Dear colleague,

The temperature at which dislocations unbind in your gated electron crystal follows from its two elastic moduli. I derive the temperature twice, by methods that share the interaction and the crystal but neither the elastic calculation nor the instability criterion. The derivations use moduli of the undisturbed lattice, so I call their temperature T₀. The melting temperature Tm itself lies at or below T₀, under premises given further down.

THE MODEL AND ITS CONVENTIONS

Classical electrons of charge −e form a triangular lattice in vacuum, at a fixed height d above a flat, perfectly conducting gate. The lattice spacing is a and the density is n = 2/(√3 a²). An electron and the image of its neighbour attract, so two electrons at distance r have the interaction energy

V(r) = (e²/4πε₀) [1/r − 1/√(r² + 4d²)].

Expanding in d/r gives the dipolar form

V(r) = C/r³, with C = e²d²/(2πε₀).

The next term multiplies this by 1 − 3d²/r². I take d ≪ a and keep the dipolar form.

Lattice sums appear as S_p, the sum of (a/R)^p over all lattice vectors R except zero. For the triangular lattice

S_p = 6 ζ(p/2) L(p/2), L(s) = (1/Γ(s)) ∫₀^∞ t^(s−1) dt/(1 + 2 cosh t),

which gives S₃ = 11.034. The static energy per electron is E₁ = C S₃/(2a³).

The crystal is under pressure P, so the moduli need a definition. With displacement u and strain u_ij = ½(∂_i u_j + ∂_j u_i), the energy change per unit of original area, to second order, is

−P(J − 1) + ½λ(u_xx + u_yy)² + μ(u_xx² + u_yy² + 2u_xy²),

where J is the local ratio of new to old area. At fixed electron number and fixed container area the pressure term integrates to zero, and the λ and μ terms remain. The two-dimensional Young's modulus is

Y = 4μ(μ + λ)/(2μ + λ).

A dislocation is a point around which the displacement changes by a lattice vector b, the Burgers vector. The shortest choice has length b = a.

FIRST ROUTE: ONE DISLOCATION, ENERGY AGAINST ENTROPY

Step 1. Moduli from uniform deformation.

Since E₁ is proportional to n^(3/2), the pressure is P = n² dE₁/dn = (3/2) n E₁. The bulk modulus is

λ + μ = n dP/dn = (15/4) n E₁.

For the shear modulus, stretch x by the factor exp(s) and y by exp(−s), which preserves area. A lattice vector at angle θ to the x axis then has

R′² = R² [cosh 2s + cos 2θ sinh 2s].

Raise the bracket to the power −3/2 and expand to second order in s:

1 − 3s cos 2θ − 3s² + (15/2) s² cos² 2θ.

Sixfold symmetry makes the average of cos 2θ zero and that of cos² 2θ one half. The energy per electron becomes E₁(1 + ¾s²). The elastic energy density of this deformation is 2μs², hence

μ = (3/8) n E₁, λ + μ = 10μ, λ = 9μ.

The finite λ gives Y = (40/11) μ, whereas an incompressible crystal with the same μ would have Y = 4μ.

Step 2. The energy of a dislocation.

Place the dislocation at the origin with b along x. Let ν = λ/(λ + 2μ), and let r and θ be polar coordinates. The displacement field

u_x = (b/2π) θ + (1 + ν) b xy/(4πr²),
u_y = −(b/4π) [(1 − ν) ln r − (1 + ν) y²/r²]

satisfies the equilibrium equations μ∇²u + (λ + μ)∇(∇·u) = 0 away from the origin. Going once around the origin anticlockwise raises u_x by b and leaves u_y unchanged, as required.

Hooke's law, σ_ij = λδ_ij(u_xx + u_yy) + 2μu_ij, then yields

σ_xx + σ_yy = −(Yb/2π) sin θ/r,
σ_xx σ_yy − σ_xy² = −(Yb/4π)² cos 2θ/r².

Written with stresses, the elastic energy density is

w = (σ_xx + σ_yy)²/(2Y) − (σ_xx σ_yy − σ_xy²)/(2μ).

The second term vanishes on integration over θ. The first contributes Yb²/(8πr²) after integration over θ. With the area element r dr dθ, a region between the core radius a and the outer radius R holds the energy

E = (Yb²/8π) ln(R/a).

The core and the outer boundary add terms that do not grow with ln R, and these are dropped.

Step 3. The balance.

The number of places for the dislocation grows as R²/a², so its entropy is 2kB ln(R/a) plus a constant. For b = a the free energy is

F = (Ya²/8π − 2kBT) ln(R/a) + constant.

At low temperature F grows without limit as R grows, and an isolated dislocation is suppressed. When the bracket turns negative, F falls without limit and isolated dislocations proliferate. The sign changes at

Ya²/(kBT₀) = 16π.

Longer Burgers vectors cost more energy for the same entropy, so their sign changes come at higher temperatures.

Step 4. The temperature.

From n a² = 2/√3 and E₁ = C S₃/(2a³),

μa² = (√3/8) S₃ C/a³.

Inserting Y = (40/11) μ gives

kBT₀ = 5μa²/(22π) = [5√3 S₃/(11 × 16π)] C/a³.

The numerical prefactor of C/a³ is 0.1728.

SECOND ROUTE: PHONONS, PAIRS AND A DIVERGING COMPLIANCE

This route starts from vibrations instead of uniform deformations. It finds the dislocation energy in Fourier space, and its criterion concerns bound pairs.

Step 1. Moduli from long-wavelength phonons.

For wave vector k the force-constant matrix is

D_ij(k) = Σ_R ∂_i∂_jV(R) [1 − cos(k·R)],
∂_i∂_jV = C [15 R_iR_j/R⁷ − 3δ_ij/R⁵].

At small k, replace 1 − cos(k·R) by ½(k·R)² and take k along x. Sixfold symmetry gives the angular averages cos²θ → 1/2, cos⁴θ → 3/8 and cos²θ sin²θ → 1/8. The longitudinal and transverse elements are therefore

D_xx = ½k² (45/8 − 3/2) C S₃/a³ = (33/16) k² C S₃/a³,
D_yy = ½k² (15/8 − 3/2) C S₃/a³ = (3/16) k² C S₃/a³.

In elasticity theory nD_xx = (λ + 2μ)k² and nD_yy = μk². It follows that λ + 2μ = 11μ and λ = 9μ, with μ = (3/16) n C S₃/a³. These values repeat those of the first route without use of the pressure or of a finite shear.

Step 2. The energy of incompatible strain.

A dislocation makes the distortion β_ij, which equals ∂_i u_j away from the core, fail to be a gradient at one point. Define the dislocation density

α_j = ∂_xβ_yj − ∂_yβ_xj.

By Stokes' theorem its area integral is the enclosed Burgers vector.

Consider one Fourier component and turn the axes so that k lies along x. Then α_y = ikβ_yy, which fixes the strain u_yy = ψ = α_y/(ik). The strains u_xx and u_xy remain free, since ordinary displacements can change them. Minimising the elastic energy gives u_xy = 0 and u_xx = −λψ/(λ + 2μ). The energy density left over is ½Y|ψ|². Young's modulus enters here because the crystal is strained along one direction and relaxes freely along the other.

Step 3. The energy of a pair.

Put Burgers vectors b and −b at separation r. The squared magnitude of their dislocation density is 2b²[1 − cos(k·r)]. With φ the angle from b to k, the component of b perpendicular to k has magnitude b|sin φ|, and the energy is

U(r) = Yb² ∫ d²k/(2π)² sin²φ [1 − cos(k·r)]/k².

Write sin²φ = ½(1 − cos 2φ), and let θ be the angle from b to r. The angular integrals produce the Bessel functions J₀(kr) and J₂(kr). The isotropic part contains

∫₀^Q [1 − J₀(x)] dx/x → ln(Q/2) + γ for large Q,

where γ is Euler's constant and Q is r times a cutoff wave vector of order 1/a. The anisotropic part contains ∫₀^∞ J₂(x) dx/x = 1/2. Together

U(r) = (Yb²/4π) [ln(r/a) − ½ cos 2θ] + constant.

Step 4. Softening by pairs.

Let the thermally excited pairs be dilute and independent. A pair leaves a displacement jump b across a line of length r. Averaged over the crystal area A, this is a plastic strain along a unit vector t equal to

ε = (b·t)(N·t)/A,

where N is perpendicular to r and has length r. An applied uniaxial stress σ along t adds −Aσε to the energy. Linear response then adds to the compliance 1/Y the amount A⟨ε²⟩/(kBT), summed over pairs. The mean value of ε without stress is zero by symmetry.

The density of pairs with separation in d²r is proportional to exp[−U(r)/kBT] d²r. Since ε² grows as r², the contribution for b = a contains a finite, positive angular factor times

∫_a^∞ dr r³ (r/a)^(−p), with p = Ya²/(4πkBT).

For p > 4 this equals a⁴/(p − 4). As the temperature rises, p falls to 4 and the compliance diverges: pairs of ever larger size dominate the response to stress. The condition p = 4 reads

Ya²/(kBT₀) = 16π.

For longer Burgers vectors the exponent is larger, so their integrals still converge at this temperature. Inserting the phonon moduli gives

kBT₀ = 4μ(μ + λ)a²/[16π(2μ + λ)] = [5√3 S₃/(11 × 16π)] C/a³,

in agreement with the first route.

FROM T₀ TO THE MELTING TEMPERATURE

The pairs that soften the crystal also weaken the attraction between the partners of larger pairs. Let Y_R(T) be the Young's modulus with this softening included. I now take as a premise the renormalised criterion of Kosterlitz, Thouless, Halperin, Nelson and Young:

Y_R(Tm) a² = 16πkBTm,

with Y_R taken as Tm is approached from below.

The compliance added by pairs is a variance divided by kBT, so it cannot be negative. If the modulus without dislocations keeps its static value Y, then Y_R ≤ Y, and therefore

Tm ≤ T₀.

For comparison with your density and temperature scans, define the dipolar coupling

Γ = C(πn)^(3/2)/(kBT).

At T₀ it has the value

Γ₀ = (2π/√3)^(3/2) × 11 × 16π/(5√3 S₃) = 40.0.

Since Γ varies inversely with T at fixed density, the same premises give a coupling at melting of at least Γ₀. Renormalisation lowers the temperature and raises the coupling.

A MODEL DEVICE

Assume a density of 10⁶ cm⁻² and a gate distance of 1000 nm. The lattice spacing is then 1.07 × 10⁴ nm. At the nearest-neighbour distance the first omitted term of the interaction is a fraction 0.026 of the dipolar term. The unbinding temperature is

T₀ = 0.00465 K.

The classical premise can be checked with the same force-constant matrix. Averaged over the Brillouin zone, cos(k·R) vanishes for every nonzero R, so the trace of D averages to 9C S₅/a⁵. With two modes per wave vector and the free-electron mass m, the mean square frequency is

⟨ω²⟩ = 9C S₅/(2ma⁵).

The mean energy of an oscillator is (ħω/2) coth(ħω/2kBT) = kBT[1 + (ħω/kBT)²/12 + …]. At T₀ the leading quantum term therefore adds a fraction 0.024 to the classical vibrational energy.

Two consequences bear on your choice of settings. At fixed gate distance T₀ grows as n^(3/2), and at fixed density it grows as d², as long as d ≪ a. If you used the incompressible formula kBT₀ = μa²/(4π) with the dipolar μ, you would overestimate T₀ by the factor 11/10.

How far does the unbinding temperature move when you change the density or the gate distance? The figure shows T₀ against n in the dipolar form, with d held at 750, 1000 and 1250 nm. T₀ rises with density along each curve, and more steeply at the larger gate distances; under the premises given above, melting lies on or below the curve for your d.

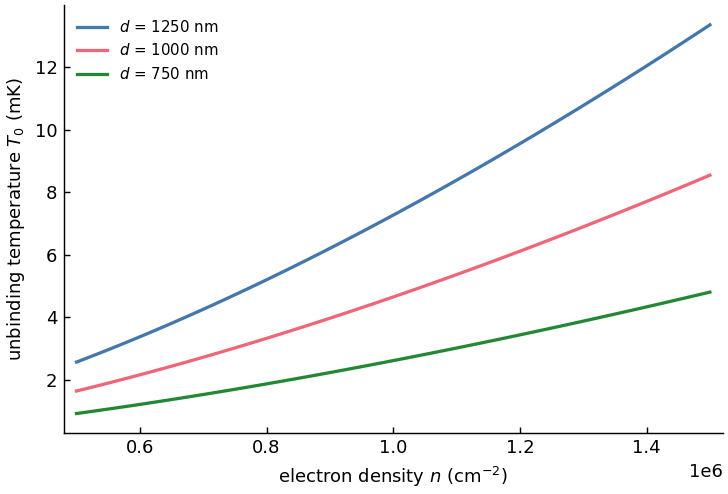

WHAT EACH ROUTE ASSUMES

Both routes assume a classical triangular crystal, the dipolar interaction, moduli of the static lattice, and no substrate potential or disorder. Both also use linear elasticity outside the dislocation cores.

The first route assumes in addition that one dislocation can be considered alone, with an entropy given by its number of possible places. Its criterion compares the coefficients of ln(R/a), so a finite core energy does not shift T₀. It says nothing about the effect of other dislocations on the modulus.

The second route assumes that dislocations appear in neutral pairs, that the pairs are dilute and independent, and that they reach thermal equilibrium at every separation. Equilibrium includes motion along b and across it. The constant in U(r) enters the added compliance through a prefactor, while the exponent p sets T₀.

The step from T₀ to a ceiling on Tm needs two further premises: the renormalised criterion holds at melting, and dislocation pairs are the sole cause of a temperature-dependent modulus. If you can obtain the long-wavelength λ and μ of your crystal at each temperature, put them into Y_R and look for the point where Y_R a²/(kBT) has fallen to 16π. That procedure applies the renormalised criterion directly and needs neither the static moduli nor the second of these premises.

With best regards